You can get the vacancy lifetime from the steady-state curves and the equilibrium vacancy concentration, even though neither panel has a time axis. Treat the excess as water in a leaking tank: in the steady state, mean lifetime = stock ÷ supply. Your figure is a continuum model of an invented alloy, with dislocations smeared into uniform sinks that remove the excess in proportion to its size.

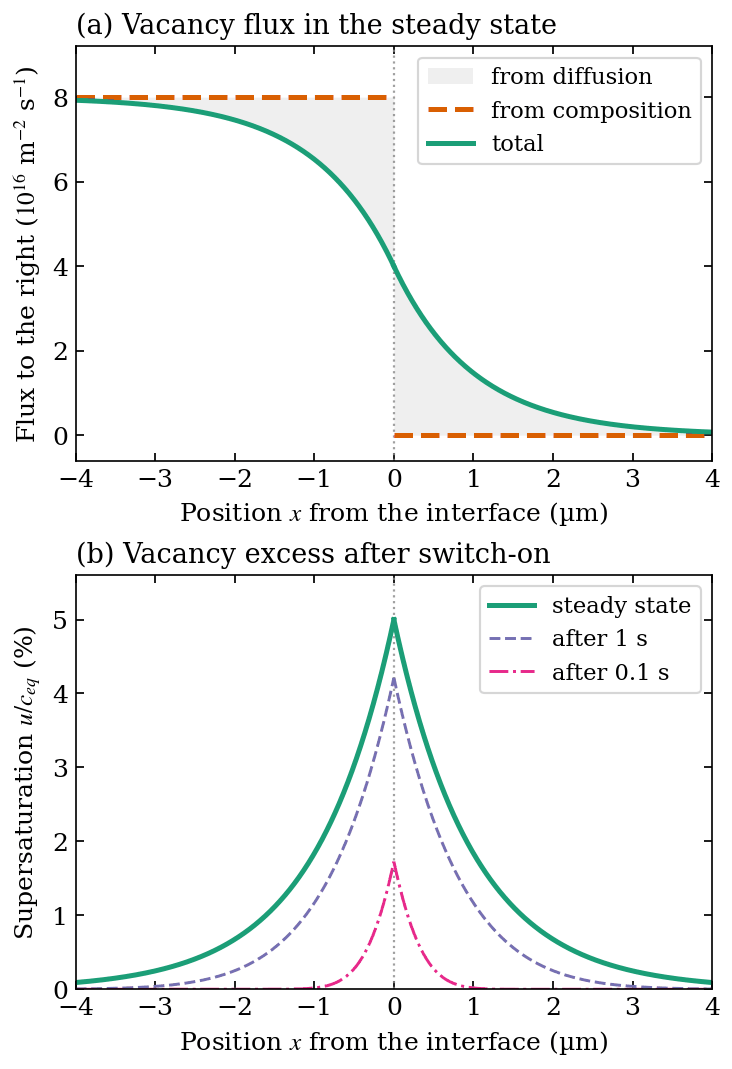

**1. Supply: the orange lines in (a).** Their drop at the interface is the number of vacancies delivered there per area and time, $\Delta J=8\times10^{16}\ \mathrm{m^{-2}\,s^{-1}}$.

**2. Range: the teal curve in (a).** It has no jump, because diffusion (grey) carries the delivered vacancies away on both sides. It crosses the interface halfway down the orange step, so each side absorbs half the supply. Now follow it to the right until it has fallen to $1/e$ of its interface value, about 1.5 on the axis. The position where that happens is the decay length $L$. Note it down.

**3. Stock: the teal curve in (b).** The peak is 5%, and each flank is an exponential with that same $L$, so the area under the curve is $2\times0.05\times L$. To turn this into vacancies, multiply by the equilibrium concentration, which the figure doesn't give: here $c_{eq}=8\times10^{23}\ \mathrm{m^{-3}}$. Then divide by the supply:

$$\tau=\frac{2(0.05)(8\times10^{23}\ \mathrm{m^{-3}})\,L}{8\times10^{16}\ \mathrm{m^{-2}\,s^{-1}}}=(10^{6}\ \mathrm{s/m})\,L .$$

Your reading of $L$ in micrometres is therefore the lifetime in seconds.

**4. Check: the broken curves in (b).** In this model the peak grows as $\mathrm{erf}\sqrt{t/\tau}$ after switch-on, so at $t=\tau$ it stands at 84% of its final height. See which broken curve does that, and compare its label with your $\tau$.

The same curve also tells you how long to wait. At $x=2$ µm it has reached well under half of the teal value, because vacancies need time to get there. If your decision concerns the flanks, a nearly finished peak is no sign that you can use the steady state.